# Three ways for a trapped hole to escape

A hole sits on a deep acceptor in a semiconductor resembling gallium nitride, 0.90 eV from the valence band. An electric field tilts the bands, so the hole can tunnel out through a triangular barrier. At 300 K it can also borrow energy from lattice vibrations, which leaves less barrier to cross. The figure compares three ways of dividing the work between heat and tunnelling in a simple model of this escape.

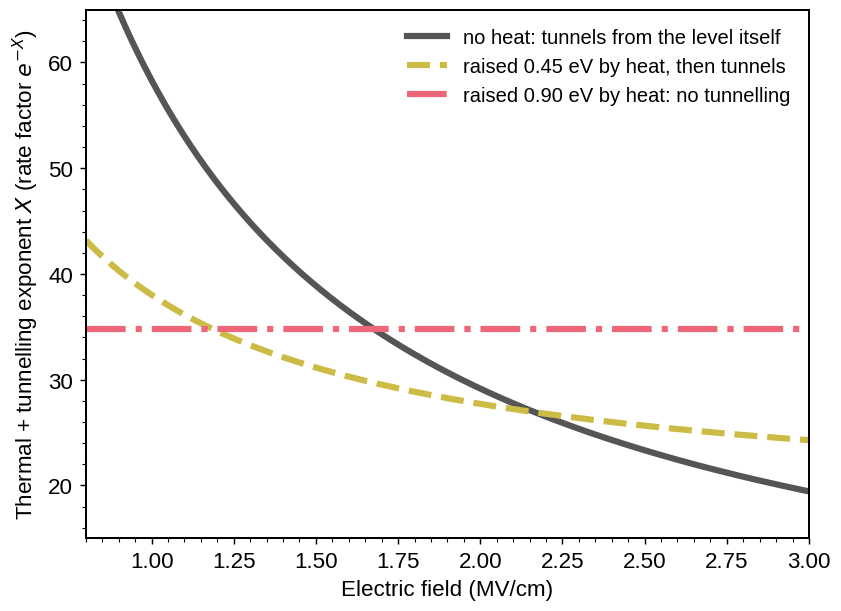

## What is drawn

The horizontal axis is the electric field, from 0.8 to 3.0 MV/cm. The vertical axis is an exponent $X$, from 15 to 65, which enters the escape rate as $e^{-X}$. Lower therefore means faster, and one unit down is a factor of 2.7.

- **Heat only** is a salmon dash-dotted line, perfectly horizontal just below 35. The hole is raised the full 0.90 eV and has no barrier left.
- **Tunnelling only** is a solid dark grey curve. It enters through the top of the frame near 0.9 MV/cm, plunges, then flattens, ending at the right edge just below 20.
- **Half and half** is a yellow dashed curve. The hole is raised 0.45 eV and tunnels through the rest. The curve starts near 43 and sinks gently to about 24.

Following the lowest line from left to right, salmon leads up to about 1.2 MV/cm, yellow from there to about 2.2, and grey beyond. Grey and salmon also cross, near 1.7 MV/cm, but yellow runs about five units beneath that crossing. Where the two pure routes are equally good, the mixed one is thus favoured by roughly $e^5\approx150$.

## Why sharing the work pays

The two costs grow differently. The thermal cost is proportional to the energy borrowed: 0.45 eV adds 17.4 to $X$, half the height of the salmon line. The tunnelling cost varies as the remaining depth to the power 3/2, divided by the field. Halving the depth therefore divides it by $2^{3/2}\approx2.8$. Half the thermal price buys off about 65% of the tunnelling exponent.

The field decides whether that is a good bargain. In a weak field the barrier is wide and even its upper half is expensive to cross. In a strong field tunnelling becomes cheap, while the thermal price stays fixed. To see this, take the height at which yellow and grey cross and subtract 17.4. The remainder is the tunnelling part of the mixed route, and it is smaller than the thermal part. By then the hole is paying mainly for heat, which the grey route does without.

## Between the drawn options

A hole need not choose among exactly three energies. Consider the yellow–salmon crossing, where both routes cost 34.8, and suppose the hole is raised 0.70 eV instead, leaving 0.20 eV to tunnel through:

- Heat costs $0.70/0.02585\approx27.1$, where 0.02585 eV is the thermal energy at 300 K.
- Tunnelling costs the yellow route $34.8-17.4=17.4$ here. The shallower barrier reduces this to $17.4\,(0.20/0.45)^{3/2}\approx5.2$.

The total is 32.3, lower than either drawn route by 2.5 units, or a factor of about 12 in $e^{-X}$. The crossing marks a change of winner among three samples; the best lift itself shifts continuously, towards less heat as the field rises.

For a device, this means that a negligible direct-tunnelling rate does not establish that the hole stays put. At 1 MV/cm the grey curve lies about 20 units above yellow, so a calculation without heat would miss a far faster escape.

The crossing fields are guides rather than device thresholds. The curves compare exponents only, without the prefactors of the rates, and the barrier omits the attraction of the negatively charged acceptor left behind. That attraction lowers the barrier, by roughly 0.25 eV at 1 MV/cm, and helps both thermal escape and tunnelling.